# Slater–Koster table: why does $E_{x,y}$ contain $V_{pp\sigma}-V_{pp\pi}$ and not the sum?

I am setting up an $sp$ tight-binding model for silicon. For a bond with direction cosines $(l,m,n)$ the σ and π parts add in $E_{x,x}=l^2V_{pp\sigma}+(1-l^2)V_{pp\pi}$, so I wrote $E_{x,y}=lm(V_{pp\sigma}+V_{pp\pi})$. The table has a minus sign there. A bond along $x$ comes out right either way. Is the sign a convention, and does it matter for a Si bond along [111]?

## Answer

The plus sign is an error. Redefining the sign of $V_{pp\pi}$ would change $E_{x,x}$ too, so no such convention reconciles your pair of formulas with the table.

### Conventions

Two identical atoms sit at the origin (A) and at $d\,\mathbf u$ (B), with unit vector $\mathbf u=(l,m,n)$. The orbitals are real and orthonormal. The p orbital with its positive lobe along a unit vector $\mathbf a$ is $p_{\mathbf a}=f(r)\,\mathbf a\cdot\mathbf r/r$, with $\mathbf r$ measured from its own atom.

Write $E_{\alpha,\beta}=\langle\alpha,A|h|\beta,B\rangle$. In the two-centre approximation, $h$ consists of the kinetic energy and a spherical potential on each of the two atoms. With $\mathbf t$ a unit vector perpendicular to the bond, define

$$V_{ss\sigma}=E_{s,s},\qquad V_{sp\sigma}=E_{s,\mathbf u},\qquad V_{pp\sigma}=E_{\mathbf u,\mathbf u},\qquad V_{pp\pi}=E_{\mathbf t,\mathbf t}.$$

In the last two, the orbitals on A and B point the same way. I abbreviate these two integrals as $V_\sigma$ and $V_\pi$.

### The wrong attempt

**This derivation contains a faulty line, and its result is wrong.** A tilde marks its matrix elements.

Put the bond in the $xy$ plane, with $\mathbf u=(\cos\varphi,\sin\varphi,0)$ and $\mathbf t=(-\sin\varphi,\cos\varphi,0)$. Resolve the orbitals along and across the bond:

$$p_x=\cos\varphi\;p_{\mathbf u}+\sin\varphi\;p_{\mathbf t},\tag{W1}$$

$$p_y=\sin\varphi\;p_{\mathbf u}+\cos\varphi\;p_{\mathbf t}.\tag{W2}$$

Pairing σ with σ and π with π gives

$$\tilde E_{x,x}=\cos^2\!\varphi\,V_\sigma+\sin^2\!\varphi\,V_\pi,\qquad \tilde E_{x,y}=\cos\varphi\sin\varphi\,(V_\sigma+V_\pi).$$

Rewrite these in direction cosines and carry them over to any direction and any pair of axes:

$$\tilde E_{x,x}=l^2V_\sigma+(1-l^2)V_\pi,\qquad \tilde E_{x,y}=lm\,(V_\sigma+V_\pi).\tag{W3}$$

Along [111], $l=m=n=1/\sqrt3$. The $3\times3$ p–p block then has all diagonal elements equal to $D=(V_\sigma+2V_\pi)/3$ and all off-diagonal elements equal to $C=(V_\sigma+V_\pi)/3$. Such a matrix has the eigenvalue $D+2C$ for the vector $(1,1,1)$ and $D-C$ for the two directions perpendicular to it. The σ and π couplings of the bond come out as

$$\tilde\lambda_\sigma=V_\sigma+\tfrac43V_\pi,\qquad \tilde\lambda_\pi=\tfrac13V_\pi\qquad\textbf{(wrong)}.\tag{W4}$$

### The symptom

Turning the bond by a rotation $R$ at fixed length changes the p–p block from $E$ to $RER^{\mathsf T}$, which has the same eigenvalues. For a bond along $x$, (W3) gives the eigenvalues $V_\sigma,V_\pi,V_\pi$. For the same bond along [111] it gives (W4). Unless $V_\pi=0$, **the energy levels of an isolated pair of atoms would depend on how the coordinate axes are drawn.**

The trace does not reveal this, because $\tilde\lambda_\sigma+2\tilde\lambda_\pi=V_\sigma+2V_\pi$ is the correct value.

### The faulty line

It is (W1). The coefficient of $p_{\mathbf t}$ in $p_x$ is the signed projection $t_x=-\sin\varphi$, so the line must read

$$p_x=\cos\varphi\;p_{\mathbf u}-\sin\varphi\;p_{\mathbf t}.$$

As written, (W1) and (W2) give $p_x$ and $p_y$ on the same atom the overlap $2\sin\varphi\cos\varphi$ instead of zero. The lost sign is squared away in $E_{x,x}$, but it enters $E_{x,y}$ once and reverses the π term.

### The mended derivation

Take an orthonormal frame $\mathbf u,\mathbf t_1,\mathbf t_2$. The operator $h$ is unchanged by reflections in planes containing the bond and by rotations about the bond.

1. Under the reflection $\mathbf t_1\to-\mathbf t_1$, the orbital $p_{\mathbf t_1}$ is odd, while $s$, $p_{\mathbf u}$ and $p_{\mathbf t_2}$ are even. Its matrix elements with those three therefore vanish. The same argument applies to $p_{\mathbf t_2}$.
2. A quarter turn about the bond takes $\mathbf t_1$ into $\mathbf t_2$, so both transverse orbitals have the same coupling $V_\pi$.
3. Since $p_{\mathbf a}$ is linear in $\mathbf a$, for $i=x,y,z$ we have
$$p_i=u_i\,p_{\mathbf u}+t_{1i}\,p_{\mathbf t_1}+t_{2i}\,p_{\mathbf t_2}.$$

Inserting this expansion on both atoms gives

$$E_{s,i}=u_iV_{sp\sigma},\qquad E_{i,j}=u_iu_jV_\sigma+(t_{1i}t_{1j}+t_{2i}t_{2j})V_\pi.$$

The frame is complete, $u_iu_j+t_{1i}t_{1j}+t_{2i}t_{2j}=\delta_{ij}$, which eliminates the transverse vectors:

$$\boxed{E_{i,j}=u_iu_j\,V_{pp\sigma}+(\delta_{ij}-u_iu_j)\,V_{pp\pi}}$$

Inversion through the bond midpoint exchanges the identical atoms, keeps the sign of $s$ and reverses that of $p$. Since $h$ is real and symmetric, this gives $E_{i,s}=-E_{s,i}$. The table follows, with the remaining entries obtained by permuting $(x,y,z)$ together with $(l,m,n)$:

| Element | Value |
|---|---|
| $E_{s,s}$ | $V_{ss\sigma}$ |
| $E_{s,x}$ | $l\,V_{sp\sigma}$ |
| $E_{x,s}$ | $-l\,V_{sp\sigma}$ |
| $E_{x,x}$ | $l^2V_{pp\sigma}+(1-l^2)V_{pp\pi}$ |
| $E_{x,y}$ | $lm\,(V_{pp\sigma}-V_{pp\pi})$ |

The boxed matrix is $V_\sigma$ times the projector on the bond plus $V_\pi$ times the projector on the transverse plane. Its eigenvalues are thus $V_\sigma,V_\pi,V_\pi$ for every direction.

The error of (W3) is $\tilde E_{x,y}-E_{x,y}=2lm\,V_\pi$. It vanishes for a bond along a coordinate axis, which is why your test passed. Along [111] it is $\tfrac23V_\pi$.

### The size of the error for silicon

Take a nearest-neighbour model of the diamond lattice without spin–orbit coupling, with cubic cell edge $a$ and on-site p energy $\varepsilon_p$. The four bond vectors $\mathbf d_b$ are $a/4$ times $(1,1,1)$, $(1,-1,-1)$, $(-1,1,-1)$ and $(-1,-1,1)$. The Bloch Hamiltonian couples the two sublattices through $\sum_b e^{i\mathbf k\cdot\mathbf d_b}E(\mathbf u_b)$, where $\mathbf u_b$ is the direction of $\mathbf d_b$. I take $V_\pi<0$ and $V_\sigma+2V_\pi>0$.

**At Γ** ($\mathbf k=0$) all phases are 1. The s–p elements and the off-diagonal p–p elements cancel among the four bonds, with either sign in $E_{x,y}$. Both versions give the threefold p levels

$$\varepsilon_\Gamma^\pm=\varepsilon_p\pm\tfrac43(V_\sigma+2V_\pi).$$

**At X**, $\mathbf k=(2\pi/a)(1,0,0)$, the phases are $i,i,-i,-i$. The sums that survive couple $s$ with $p_x$ and $p_y$ with $p_z$. The $p_y$–$p_z$ element is $4i$ times the off-diagonal element of the [111] bond, so the twofold levels of these orbitals are

$$\varepsilon_X^\pm=\varepsilon_p\pm\tfrac43(V_\sigma-V_\pi),\qquad \tilde\varepsilon_X^\pm=\varepsilon_p\pm\tfrac43(V_\sigma+V_\pi).$$

The lower p level therefore drops from Γ to X by

$$\varepsilon_\Gamma^--\varepsilon_X^-=-4V_\pi,\qquad \varepsilon_\Gamma^--\tilde\varepsilon_X^-=-\tfrac43V_\pi.$$

For numbers, I assume $V_\pi$ = −0.8 eV. As a further premise of the model, I equate the splitting at Γ, $\tfrac83(V_\sigma+2V_\pi)$, to the direct gap of Si, 3.35 eV (compiled value, Tiago 2004). This fixes $V_\sigma$ = 2.86 eV. The entries below belong to this model.

| Quantity (eV) | Correct | With the slip |
|---|---|---|
| $E_{x,x}$, [111] bond | 0.42 | 0.42 |
| $E_{x,y}$, [111] bond | 1.22 | 0.69 |
| σ eigenvalue of the bond | 2.86 | 1.79 |
| π eigenvalue of the bond | -0.80 | -0.27 |
| p splitting at Γ | 3.35 | 3.35 |
| $p_y,p_z$ splitting at X | 9.75 | 5.48 |
| Drop of the lower p level, Γ to X | 3.20 | 1.07 |

The slip makes $E_{x,y}$ too small by 0.53 eV, or 44 %, and the σ coupling too small by 37 %. It leaves the fitted splitting at Γ untouched, while it puts the lower $p_y,p_z$ level at X too high by 2.13 eV. The π coupling of the bond and the drop from Γ to X both shrink to one third of their correct values, for any parameters with $V_\pi<0$ and $V_\sigma+2V_\pi>0$.

How do the couplings of one bond change when it is merely turned? The plot shows the eigenvalues of the p–p block as the bond turns by an angle $\theta$ from [100] through [111] to [011], with $V_\sigma$ = 2.86 eV and $V_\pi$ = −0.8 eV held fixed. The correct eigenvalues stay constant, whereas those of (W3) agree with them along [100] and then drift with the direction, reaching 1.79 eV and a twofold -0.27 eV along [111].

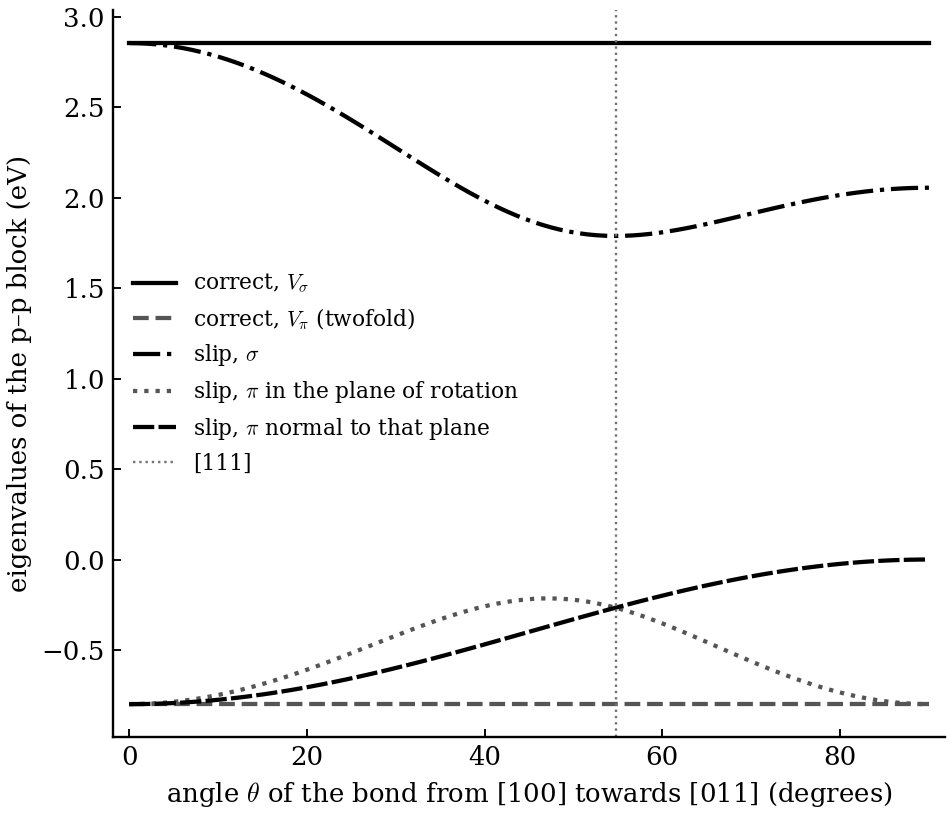

